# The weak-coupling limit of Eliashberg theory and the factor $1/\sqrt e$

## Premises

Electrons with isotropic, even-frequency singlet pairing couple to one undamped Einstein mode of energy $\omega_E$. The density of states is constant, the band is infinitely wide, vertex corrections are omitted, and the Coulomb pseudopotential is $\mu^*=0$. Frequencies are measured as energies, so the Matsubara frequencies are $\omega_n=(2n+1)\pi k_BT$. Phonon exchange gives the interaction $\lambda\omega_E^2/[\omega_E^2+(\omega_n-\omega_m)^2]$, which defines the coupling constant $\lambda>0$.

Introduce the dimensionless quantities

$$t=\frac{k_BT}{\omega_E},\qquad x_n=(2n+1)\pi t,\qquad \delta_n=\frac{\Delta(i\omega_n)}{\omega_E},\qquad f(x)=\frac1{1+x^2}.$$

The Eliashberg equations for the renormalization function $Z$ and the real gap function $\delta$ are then

$$Z_n=1+\frac{\pi t\lambda}{x_n}\sum_{m=-\infty}^{\infty} f(x_n-x_m)\frac{x_m}{\sqrt{x_m^2+\delta_m^2}},$$

$$Z_n\delta_n=\pi t\lambda\sum_{m=-\infty}^{\infty} f(x_n-x_m)\frac{\delta_m}{\sqrt{x_m^2+\delta_m^2}}.$$

We seek the transition temperature $T_c$ and the gap $\Delta_0$, defined as the zero-frequency value of the gap function at $T=0$. Write $t_c=k_BT_c/\omega_E$ and $d=\Delta_0/\omega_E$. We keep powers of $\lambda$ and drop terms that vanish as powers of $t_c$ or $d$. Both will turn out to be exponentially small in $1/\lambda$, which makes this ordering consistent as $\lambda\to0$.

## Step 1. Fold the sums

The gap is even in frequency, so the terms at $x_m$ and $-x_m$ can be paired. For a function $h(y)$ define

$$\langle h\rangle=2\pi t\sum_{m\ge0}\frac{h(x_m)}{\sqrt{x_m^2+\delta_m^2}}.$$

The right-hand sides of the Eliashberg equations define smooth functions when $x_n$ is replaced by any real $x$. Introduce the shape $u(x)=\delta(x)/\delta(0)$, which has $u(0)=1$. The equations become

$$Z(x)=1+\frac{\lambda}{2x}\big\langle y\,[f(x-y)-f(x+y)]\big\rangle, \tag{1}$$

$$Z(x)u(x)=\lambda\big\langle K(x,y)\,u(y)\big\rangle,\qquad K(x,y)=\tfrac12[f(x-y)+f(x+y)]. \tag{2}$$

The brackets act on $y$. At $T_c$ the amplitude of the gap vanishes and the square root equals $x_m$. At $T=0$ the operation $2\pi t\sum_{m\ge0}$ becomes $\int_0^\infty dy$.

## Step 2. Isolate the logarithm

> **Predict.** As $t_c$ or $d$ tends to zero, $\langle h\rangle$ diverges. Which property of $h$ fixes the coefficient of the divergence?

The weight tends to $1/y$, so the coefficient is $h(0)$. Let $h$ be smooth, even and decaying at least as $1/y^2$. With $\theta$ the unit step function, split it into $h(0)\,\theta(1-y)$ and a remainder.

The remainder is of order $y^2$ near the origin. Its sum therefore tends to a convergent integral, in which the gap can be dropped from the square root:

$$F[h]=\int_0^\infty\frac{h(y)-h(0)\theta(1-y)}{y}\,dy=\lim_{\epsilon\to0}\left[\int_\epsilon^\infty\frac{h(y)}{y}\,dy+h(0)\ln\epsilon\right].$$

At $T_c$ the step covers $N\simeq1/(2\pi t_c)$ frequencies. The harmonic numbers obey $H_N=\ln N+\gamma+O(1/N)$, where $\gamma$ is Euler's constant, so

$$\sum_{m=0}^{N-1}\frac{2}{2m+1}=2H_{2N}-H_N\simeq\ln(4e^\gamma N).$$

At $T=0$ we have $\delta(y)^2=d^2[1+O(y^2)]$. Replacing $\delta(y)$ by $d$ changes the integral over the step by a term of order $d^2\ln(1/d)$, which we drop. What remains is

$$\int_0^1\frac{dy}{\sqrt{y^2+d^2}}=\operatorname{arsinh}\frac1d\simeq\ln\frac2d.$$

Both cases thus take one form:

$$\langle h\rangle=h(0)\,L+F[h],\qquad L=\begin{cases}\ln\dfrac{2e^\gamma}{\pi t_c}, & T=T_c,\\ \ln\dfrac2d, & T=0.\end{cases} \tag{3}$$

## Step 3. Find the renormalization function

> **Predict.** Does $Z$ contain the large logarithm $L$?

It does not, because the function inside the bracket of (1) vanishes at $y=0$. By (3) that bracket equals

$$\int_0^\infty[f(x-y)-f(x+y)]\,dy=\left(\frac\pi2+\arctan x\right)-\left(\frac\pi2-\arctan x\right).$$

Hence, both at $T_c$ and at $T=0$,

$$Z(x)=1+\lambda A(x),\qquad A(x)=\frac{\arctan x}{x},\qquad Z(0)=1+\lambda. \tag{4}$$

## Step 4. Find the shape of the gap

> **Predict.** The logarithm in (2) comes from small $y$. What dependence on $x$ does that region give to the gap?

Since $K(x,0)=f(x)$, it gives a Lorentzian. To prove that this is the limiting shape, write

$$K(x,y)=f(x)f(y)+R(x,y).$$

The remainder $R$ vanishes at $y=0$, and also at $x=0$ because $K(0,y)=f(y)$. Equation (2) becomes

$$Z(x)u(x)=\lambda f(x)\langle fu\rangle+\lambda\langle Ru\rangle.$$

Setting $x=0$ gives $1+\lambda=\lambda\langle fu\rangle$, which by (3) reads

$$\frac{1+\lambda}{\lambda}=L+F[fu]. \tag{5}$$

Now use $\lambda\langle fu\rangle=1+\lambda$ in the equation for general $x$. The bracket $\langle Ru\rangle$ carries no logarithm, since $R(x,0)=0$, so

$$[1+\lambda A(x)]\,u(x)=(1+\lambda)f(x)+\lambda\int_0^\infty R(x,y)\,u(y)\,\frac{dy}{y}. \tag{6}$$

For $y<1$, $|R|$ is bounded by a constant times $y^2$, uniformly in $x$. Also $\int_0^\infty|R|\,dy\le\pi$, because $K$ and $f(x)f(y)$ are positive and each integrates to at most $\pi/2$. The integral operator in (6) is therefore bounded, and iteration in powers of $\lambda$ converges for small $\lambda$. The zeroth order is $u=f$:

$$\boxed{\Delta(i\omega_n)\propto\frac{\omega_E^2}{\omega_E^2+\omega_n^2}\qquad(\lambda\to0).} \tag{7}$$

## Step 5. Find the transition temperature

For comparison, define the square-well model by $K=\theta(1-|x|)\,\theta(1-|y|)$ and $Z=1+\lambda$. Its gap is constant below the cutoff and zero above, so $F=0$ and $L=(1+\lambda)/\lambda$. This gives

$$k_BT_c^{\rm sw}=\frac{2e^\gamma}{\pi}\,\omega_E\exp\left(-\frac{1+\lambda}{\lambda}\right). \tag{8}$$

> **Predict.** In (5), $F[fu]$ stays finite while $1/\lambda$ diverges. Does its effect on $T_c$ disappear as $\lambda\to0$?

The effect survives: a constant added to $\ln t_c$ multiplies $t_c$. Equations (3), (5) and (8) give

$$T_c=T_c^{\rm sw}\,e^{F[fu]}. \tag{9}$$

In the limit we need $F[f^2]$, where one Lorentzian comes from the interaction and the other from the gap. Start with a single one:

$$\int_\epsilon^\infty\frac{dy}{y(1+y^2)}=\frac12\ln\frac{1+\epsilon^2}{\epsilon^2},\qquad\text{so}\qquad F[f]=0.$$

A constant gap inserted into (5) would therefore reproduce (8). For the Lorentzian gap, use $f^2=f-y^2f^2$:

$$F[f^2]=F[f]-\int_0^\infty\frac{y\,dy}{(1+y^2)^2}=-\frac12.$$

Substitution in (9) yields

$$\boxed{k_BT_c=\frac{2e^\gamma}{\pi}\,e^{-1/2}\,\omega_E\exp\left(-\frac{1+\lambda}{\lambda}\right)[1+O(\lambda)].} \tag{10}$$

The square-well prefactor $2e^\gamma/\pi$, equal to 1.13, is lowered to 0.688. The factor $1/\sqrt e$ comes from the decrease of the gap with frequency, which reduces the pairing contribution of frequencies of order $\omega_E$.

## Step 6. Find the gap ratio

> **Predict.** With $T_c$ lowered by $1/\sqrt e$, does $2\Delta_0/k_BT_c$ rise by $\sqrt e$?

Equation (6) contains neither $t_c$ nor $d$, so the same $u$ solves it at $T_c$ and at $T=0$. Equation (5) then assigns the same value to $L$ in both cases. With $L=\ln(2/d)$,

$$\Delta_0=2\omega_E\exp\left(-\frac{1+\lambda}{\lambda}+F[fu]\right)=2e^{-1/2}\omega_E\exp\left(-\frac{1+\lambda}{\lambda}\right)[1+O(\lambda)]. \tag{11}$$

The gap is lowered by the same factor as $T_c$. Equating the two forms of $L$ in (3) gives

$$\boxed{\frac{2\Delta_0}{k_BT_c}\to2\pi e^{-\gamma},} \tag{12}$$

which is the BCS value 3.53. The term $F[fu]$ cancels to every order in $\lambda$. Equations (10) and (11) also confirm that $t_c$ and $d$ are exponentially small in $1/\lambda$, as the ordering required.

## Step 7. Find the first correction

> **Predict.** The shape has a correction of order $\lambda$, and $L$ is of order $1/\lambda$. Can their product change the factor $1/\sqrt e$?

It cannot: the normalization $u(0)=1$ makes the correction vanish at the origin, so by (3) it does not multiply $L$. To find its effect, put $u=f+\lambda u_1+O(\lambda^2)$ in (6). The terms of order $\lambda$ give

$$u_1=(1-A)f+F[Rf]=(1-A)f+F[Kf]+\tfrac12f,$$

where $F$ acts on $y$ and we used $F[f^2]=-1/2$.

With $b=1+ix$, the kernel is $K=\operatorname{Re}[b/(y^2+b^2)]$. Substitute $s=y^2$ and use

$$\frac1{s(s+b^2)(s+1)}=\frac1{b^2s}-\frac1{b^2(1-b^2)(s+b^2)}+\frac1{(1-b^2)(s+1)}.$$

Integrating with $dy/y=\tfrac12\,ds/s$ and removing the $\ln\epsilon$ term gives, with the principal logarithm,

$$F[Kf]=\operatorname{Re}\frac{\ln b}{b(1-b^2)}=f(x)\,\frac{\tfrac{3}{2}\ln(1+x^2)-(2-x^2)A(x)}{4+x^2}.$$

Collecting terms, $u_1=fg$ with

$$g(x)=\frac{3}{2}\left[1+\frac{\ln(1+x^2)-4A(x)}{4+x^2}\right],\qquad g(0)=0.$$

Therefore

$$F[fu]=-\frac12+c_1\lambda+O(\lambda^2),\qquad c_1=\int_0^\infty f(x)^2g(x)\,\frac{dx}{x}. \tag{13}$$

Numerical integration gives $c_1$ = 0.358. To this order both $T_c$ and $\Delta_0$ acquire the factor $e^{c_1\lambda}$, which tends to one as $\lambda\to0$.

## Numerical illustration: a model of boron-doped diamond

Represent boron-doped diamond by a metal obeying the premises above, including $\mu^*=0$. Its optical mode has an assumed energy $\omega_E$ = 150 meV and an assumed coupling $\lambda$ = 0.25. The results belong to this model. Equations (8), (9), (11) and (13) give:

| Treatment | Value of $F$ | $T_c$ (K) | $\Delta_0$ (meV) |
|---|---|---|---|
| Square well | $0$ | 13.3 | 2.02 |
| Weak-coupling limit | $-1/2$ | 8.07 | 1.23 |
| With first correction | $-1/2+c_1\lambda$ | 8.82 | 1.34 |

Each row has $2\Delta_0/k_BT_c$ = 3.53.

> **Predict.** Will a numerical solution of the Matsubara equation lie above or below the weak-coupling limit?

Since $c_1>0$, equation (13) points to a higher value. To check, insert (4) into (2) at $T_c$ and set $v_n=u(x_n)/\sqrt{x_n}$. This gives the symmetric eigenvalue problem

$$\sum_{m\ge0}\left[\frac{2\pi t\,K(x_n,x_m)}{\sqrt{x_nx_m}}-A(x_n)\,\delta_{nm}\right]v_m=\frac{v_n}{\lambda},$$

where $\delta_{nm}$ is the Kronecker symbol. The transition occurs when the largest eigenvalue reaches $1/\lambda$. Evaluate the sum on a stretched grid: replace $m+\tfrac12$ by $\nu(k)=k[1+(k/k_0)^4]$ at positive half-integers $k$, and weight each term by $d\nu/dk$. Taking $k_0$ = 10 and the lowest 20 grid points gives $t_c$ = 0.00502, or $T_c$ = 8.75 K.

The square-well value lies 52% above this result and the weak-coupling limit (10) lies 7.8% below it. With the first correction (13), the value lies 0.9% above it.

The ratio $T_c/T_c^{\rm sw}=e^{F[fu]}$, which does not depend on $\omega_E$, is plotted against $\lambda$ for the three treatments in the table. As $\lambda\to0$, the corrected curve $e^{-1/2+c_1\lambda}$ tends to $1/\sqrt e$ = 0.607 rather than to the square-well value of one. The numerical solution at $\lambda$ = 0.25, with a ratio of 0.658, lies just below this curve.

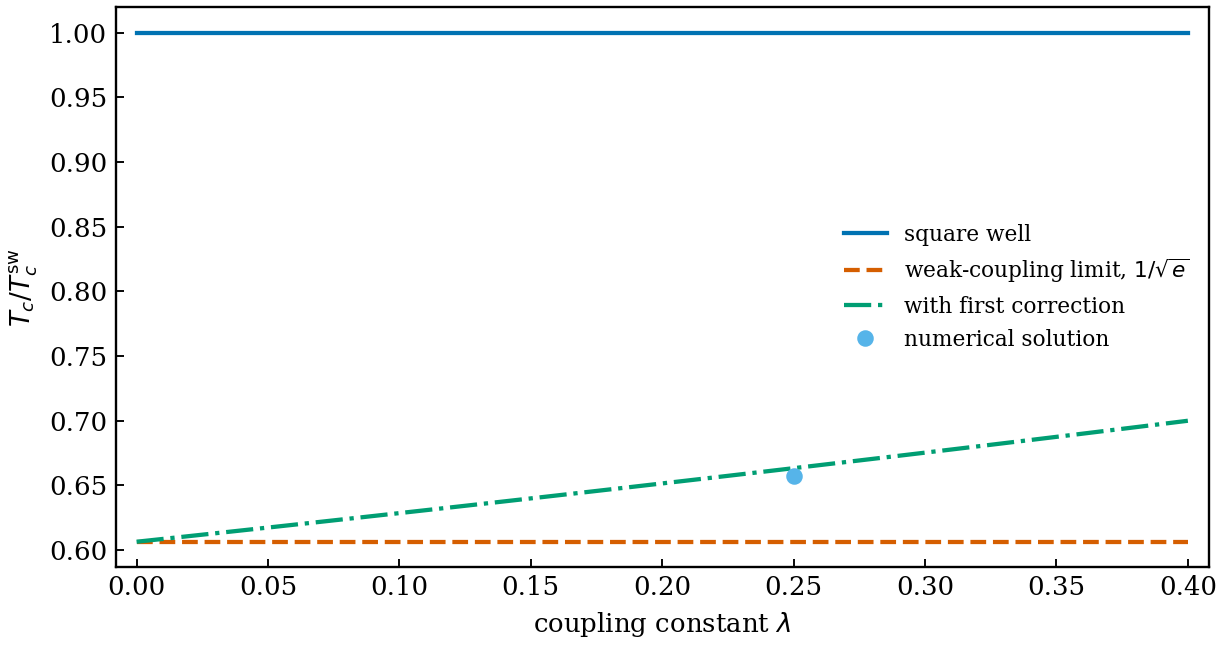

